# Thermal stress and self-separation at a weakened interface: margin comments

**1. The statement and its symbols.** A film of thickness $h_f$ is bonded to a substrate of thickness $h_s$, and $h=h_f+h_s$. Both have the biaxial modulus $M$. Cut loose from each other, the two layers would differ in in-plane strain by $e$. The elastic energy released per interface area by complete separation is

$$G=M e^2\left[\frac{h_f h_s}{h}-\frac{3h_f^2h_s^2}{h^3}\right].$$

If a fraction $f$ of the interface area is bonded, and separating a unit of bonded area costs the energy $W$, then separation at fixed temperature requires

$$G\ \ge\ fW .$$

The premises are these.

- The layers are linearly elastic, and each is uniform.
- Both share a threefold axis along the surface normal.
- The lateral size is large compared with $h$, and the energy of the edge zones is left out.
- The deflection is small compared with $h$, so that bending does not stretch the plate.
- No external force acts.
- The interface layer is thin, stores no energy itself, and holds the two layers together without slip until it is cut.

**2. Where the strain $e$ comes from.** Let the pair be free of stress at the growth temperature $T_g$. On cooling to $T$, a free layer $i$ with in-plane expansion coefficient $\alpha_i$ acquires the strain $-\int_T^{T_g}\alpha_i\,dT'$. Define $e$ as the free strain of the film minus that of the substrate:

$$e=\int_T^{T_g}(\alpha_s-\alpha_f)\,dT' .$$

For $e>0$ the substrate shrinks more, and a film on a thick substrate is compressed. The sign does not enter $G$, which contains $e^2$. All strains below are counted from the free substrate at temperature $T$. In this count the free strain is $0$ in the substrate and $e$ in the film. The strain that causes stress, called the elastic strain here, is the total strain minus the free strain.

**3. Why the energy density is $M\varepsilon^2$, without a factor one half.** Let the elastic strain be equal in both in-plane directions, $\varepsilon_{xx}=\varepsilon_{yy}=\varepsilon$, and let the faces be free, so that $\sigma_{zz}=0$. With the normal along the threefold axis,

$$\sigma_{zz}=2C_{13}\varepsilon+C_{33}\varepsilon_{zz}=0
\quad\Rightarrow\quad \varepsilon_{zz}=-\frac{2C_{13}}{C_{33}}\,\varepsilon .$$

Insertion into $\sigma_{xx}=(C_{11}+C_{12})\varepsilon+C_{13}\varepsilon_{zz}$ gives

$$\sigma_{xx}=\sigma_{yy}=M\varepsilon,\qquad M=C_{11}+C_{12}-\frac{2C_{13}^2}{C_{33}} .$$

In a trigonal crystal the constant $C_{14}$ couples shear to $\varepsilon_{xx}-\varepsilon_{yy}$. This difference vanishes here, so $C_{14}$ drops out. The energy density is half the sum of stress times strain:

$$w=\tfrac12(\sigma_{xx}\varepsilon+\sigma_{yy}\varepsilon)=M\varepsilon^2 .$$

Two directions do equal work, and their sum cancels the one half.

**4. Why the total strain is a straight line through the thickness.** Away from the edges, the strains depend on the height $z$ alone. For such a field, the compatibility conditions of small-strain elasticity reduce to $d^2\varepsilon_{xx}/dz^2=0$, and likewise for the other in-plane components. Hence each component is linear in $z$, across both layers, because they do not slip.

The two in-plane directions also have to share the same line. The energy is a positive definite quadratic form in the elastic strains, so its minimum is unique. The plate and its free strains are unchanged by a threefold rotation. The unique minimum must therefore be unchanged too. An in-plane symmetric tensor with this property is a multiple of the unit tensor. The total in-plane strain is thus

$$\varepsilon_{\rm tot}(z)=\varepsilon_0+\kappa z$$

in every in-plane direction. The number $\varepsilon_0$ is the stretch of the midplane, and $\kappa$ is the curvature, positive when the strain grows towards the film. The plate bends into a shallow spherical cap.

**5. The minimisation in full.** Put $z=0$ at the midplane of the pair. The substrate occupies $-h/2<z<h/2-h_f$, and the film occupies $h/2-h_f<z<h/2$. The centre of the film lies at $z=(h-h_f)/2=h_s/2$. The energy per area is

$$U=M\int_{-h/2}^{h/2-h_f}(\varepsilon_0+\kappa z)^2dz+M\int_{h/2-h_f}^{h/2}(\varepsilon_0+\kappa z-e)^2dz .$$

Expand the second square. The terms without $e$ combine to one integral over the whole thickness, where the product $\varepsilon_0\kappa z$ integrates to zero. The terms linear in $e$ need the film integrals $\int dz=h_f$ and $\int z\,dz=h_fh_s/2$. The result is

$$\frac{U}{M}=h\varepsilon_0^2-2eh_f\,\varepsilon_0+\frac{h^3}{12}\kappa^2-e h_fh_s\,\kappa+e^2h_f .$$

Stretch and curvature are now decoupled. Setting each derivative to zero gives

$$\varepsilon_0=\frac{e h_f}{h},\qquad \kappa=\frac{6e h_fh_s}{h^3}.$$

These two conditions also say that the total force and the total moment on a cross-section vanish, as they must for a plate without external load. Substitution gives

$$\frac{U}{M e^2}=h_f-\frac{h_f^2}{h}-\frac{3h_f^2h_s^2}{h^3}
=\frac{h_fh_s}{h}-\frac{3h_f^2h_s^2}{h^3}.$$

The first term is the energy of a pair kept flat. The second is what the pair saves by bending.

**6. Why the released energy equals the whole stored energy.** After complete separation each layer is free, and its free strain is uniform. A uniform strain satisfies compatibility, so each layer can adopt it with zero stress everywhere. Both layers become flat, and their elastic energy is zero. The released energy per area is therefore $G=U-0$, which is the formula of comment 1.

The energy saved by bending is not available to the interface. The pair is free to bend as it cools, so this energy is never stored. This is why the second term carries a minus sign.

**7. From energy to a criterion.** Consider a piece of interface area $A$ at fixed temperature. The elastic energy is then understood as a free energy. The bonded area is $fA$, and the voids cover the rest. Let the cut follow the interface. Cutting the bonded patches costs $fAW$, where $W$ contains the free energy of the new surfaces and the work dissipated at the cut. The balance between the bonded state and the separated state reads

$$GA=fAW+Q,\qquad Q\ge0 ,$$

where $Q$ collects kinetic energy and any further dissipation. Dividing by $A$ gives $G\ge fW$.

This shows that the condition is necessary. It does not show that it is sufficient, because the balance compares two end states and says nothing about how a front starts.

**8. What "steady state" adds.** Take a long strip of width $b$, with a front that moves along it. Far ahead of the front the strip is in the bonded state of comment 5. Far behind it, at distances large compared with $b$, both layers are free and relaxed. Let the void pattern repeat with period $p$ along the strip. When the front has advanced by $p$, the field around it is the same as before, merely shifted. The net change is that a length $p$ of bonded strip has become a length $p$ of separated strip. The energy released is $Gbp$, and the bonded patches take up $fWbp$. The ratio gives the same condition $G\ge fW$, now for each period of the advance. The length already separated does not appear, since the energy per advance is constant.

**9. A factor that depends on sideways relaxation.** Comment 8 lets both layers relax in the direction of travel $x$ and in the direction $y$ along the front. Suppose instead that the strain in $y$ stays at its bonded value at every height, while $x$ relaxes. For layers that are isotropic in the plane, with Young's modulus $E$ and Poisson ratio $\nu$ common to both, the energy density at $\sigma_{zz}=0$ is

$$w=\frac{E}{2(1-\nu^2)}\left(\varepsilon_x^2+\varepsilon_y^2+2\nu\varepsilon_x\varepsilon_y\right),\qquad M=\frac{E}{1-\nu}.$$

Ahead of the front $\varepsilon_x=\varepsilon_y=\varepsilon$ and $w=M\varepsilon^2$. Behind it, $\varepsilon_y=\varepsilon$ is held, and $\partial w/\partial\varepsilon_x=0$ gives $\varepsilon_x=-\nu\varepsilon$ and $w=\tfrac12E\varepsilon^2$. The difference is

$$M\varepsilon^2-\tfrac12M(1-\nu)\varepsilon^2=\frac{1+\nu}{2}\,M\varepsilon^2 .$$

The factor is the same at every height. The relaxed strain is again linear in $z$ within each layer, so it is compatible. Integration over the thickness gives

$$G_y=\frac{1+\nu}{2}\,G .$$

A positive definite $w$ requires $|\nu|<1$, hence $G_y<G$. A front that receives no energy from sideways relaxation must satisfy the stricter condition $G_y\ge fW$. The condition $G\ge fW$ then follows from it and remains necessary.

**10. What a thicker film contributes.** Let the substrate thickness be fixed and write $\xi=h_f/h_s$. Then

$$G=M e^2h_s\,\frac{\xi(1-\xi+\xi^2)}{(1+\xi)^3},\qquad
\frac{\partial G}{\partial h_f}=M e^2\,\frac{(1-2\xi)^2}{(1+\xi)^4}\ \ge 0 .$$

The energy never falls as the film thickens, but its slope vanishes at $h_f=h_s/2$. There $G=M e^2h_s/9$.

The reason lies in the strain at the top of the film. If $z$ is counted from the interface instead of the midplane, the film thickness enters $U$ only as the upper limit of the film integral and through the two constants of the linear strain. At the minimum, small changes of these constants do not alter $U$ to first order. What remains is the integrand at the upper limit, so $\partial G/\partial h_f=M\varepsilon_{\rm top}^2$. From comment 5,

$$\varepsilon_{\rm top}=\varepsilon_0+\frac{\kappa h}{2}-e=-\,e\,\frac{1-2\xi}{(1+\xi)^2}.$$

At $h_f=h_s/2$ bending has removed the elastic strain at the top surface, and a thin extra layer there adds no energy to first order. For a thin film, $\xi\to0$, the slope is $M e^2$ and $G\to M e^2h_f$.

**11. When the two moduli differ.** Let the moduli be $M_f$ and $M_s$. Comment 4 did not use their equality, so the total strain is still linear. Let $N$ be the force per length that pulls on the substrate in each in-plane direction. Since the total force vanishes, the film carries $-N$. The total strains at the two layer centres are

$$\text{film: } e-\frac{N}{M_fh_f},\qquad \text{substrate: } \frac{N}{M_sh_s}.$$

The centres are $h/2$ apart, so these strains differ by $\kappa h/2$:

$$e=\frac{N}{M_fh_f}+\frac{N}{M_sh_s}+\frac{\kappa h}{2}.$$

Each layer resists bending about its own centre with the stiffness $M_ih_i^3/12$. Zero total moment requires

$$\frac{M_fh_f^3+M_sh_s^3}{12}\,\kappa=\frac{Nh}{2}.$$

The stored energy is the sum of the stretching and bending parts of both layers:

$$U=\frac{N^2}{M_fh_f}+\frac{N^2}{M_sh_s}+\frac{M_fh_f^3+M_sh_s^3}{12}\kappa^2 .$$

By the strain condition, the first two terms equal $N(e-\kappa h/2)$. By the moment condition, the third equals $N\kappa h/2$. Their sum is $Ne$. Eliminating $\kappa$ and then $N$ gives

$$G=K e^2,\qquad \frac1K=\frac1{M_fh_f}+\frac1{M_sh_s}+\frac{3h^2}{M_fh_f^3+M_sh_s^3}.$$

For $M_f=M_s=M$, use $h_f^3+h_s^3=h(h^2-3h_fh_s)$. Then

$$\frac{M}{K}=\frac{h}{h_fh_s}+\frac{3h}{h^2-3h_fh_s}=\frac{h^3}{h_fh_s(h^2-3h_fh_s)},$$

and $K$ returns the bracket of comment 1 times $M$. When either modulus rises, no term of $1/K$ rises and the last one falls, so $K$ grows with both moduli. The equal-modulus formula, evaluated once with the smaller and once with the larger modulus, therefore encloses the value for unequal moduli.

**12. Numbers for AlN on sapphire with interface voids.** An AlN film of 200 µm lies on sapphire of 430 µm, both with the $c$ axis along the normal. The piece is 10 mm across and free of stress at $T_g=$ 1700 K. The elastic constants are compiled values: for AlN from Oses 2018; for sapphire, $C_{11}$ from Liu 2023 and $C_{12}$, $C_{13}$, $C_{33}$ from Oses 2018. They are taken as independent of temperature. Comment 3 gives

$$M_f=509\ \text{GPa},\qquad M_s=606\ \text{GPa}.$$

Three parameters of the model are assumed: a constant difference $\alpha_s-\alpha_f=$ 2 ppm/K, a toughness $W=$ 10 J/m² of the bonded area, and a bonded fraction $f=$ 0.3. The temperatures below are thus results of this model.

Comment 11 gives $K=$ 2.74 × 10⁷ J/m². Setting $Ke^2=fW$ with $e=(\alpha_s-\alpha_f)\Delta T$ yields the smallest cooling that permits separation:

$$\Delta T_c=\frac{1}{\alpha_s-\alpha_f}\sqrt{\frac{fW}{K}} .$$

| Interface | $fW$ (J/m²) | $e$ at the threshold | $\Delta T_c$ (K) | Temperature reached (K) |
|---|---|---|---|---|
| with voids, $f=$ 0.3 | 3 | 3.31 × 10⁻⁴ | 165 | 1535 |
| fully bonded, $f=1$ | 10 | 6.04 × 10⁻⁴ | 302 | 1398 |

The voids reduce the required cooling by the factor $\sqrt f=$ 0.548. The equal-modulus formula of comment 1 gives, for the interface with voids, 161 K with $M=M_s$ and 176 K with $M=M_f$. These two values enclose the result for unequal moduli.

The premise of small deflection can be checked at the larger of the two thresholds. The curvature there produces a sag $\kappa b^2/8$ of 15.0 µm across the width $b$ of the piece, less than a tenth of the total thickness of 630 µm.

The weak dependence on film thickness from comment 10 also appears. Growing the film to 300 µm instead of 200 µm raises $K$ by 0.67 percent, and $\Delta T_c$ falls by 0.33 percent. In this model, reducing the bonded fraction by a tenth of its value lowers $\Delta T_c$ by 5.1 percent, which is more than the thicker film achieves.

The plot below shows the smallest cooling $\Delta T_c$ against the film thickness for both interfaces, with the sapphire thickness of 430 µm, the expansion difference and $W$ held fixed. Both curves fall steeply while the film is thin and are almost level at the marked thickness of 200 µm. The voids lower the threshold by the same factor at every thickness.

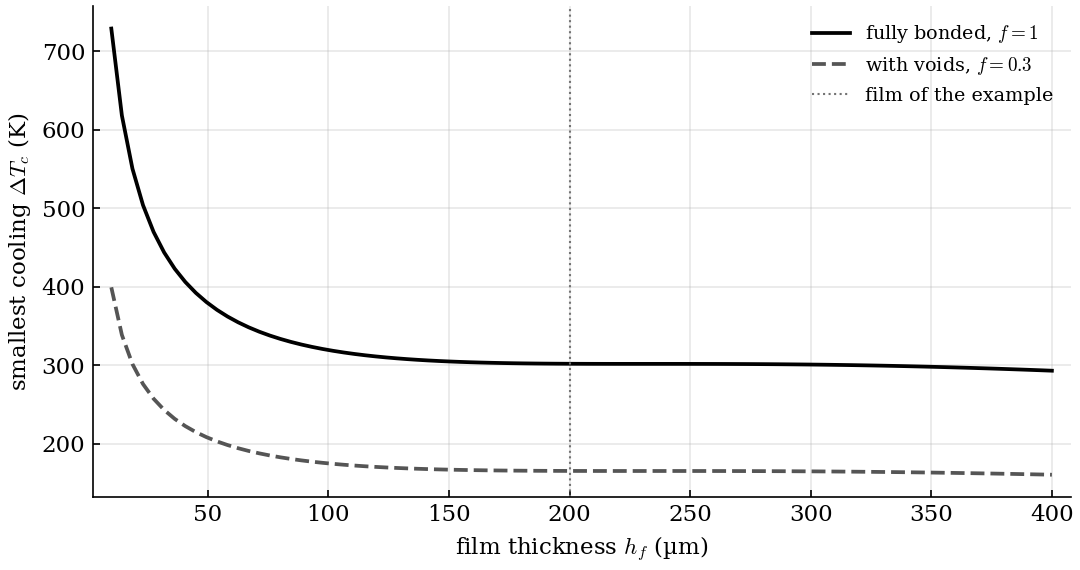

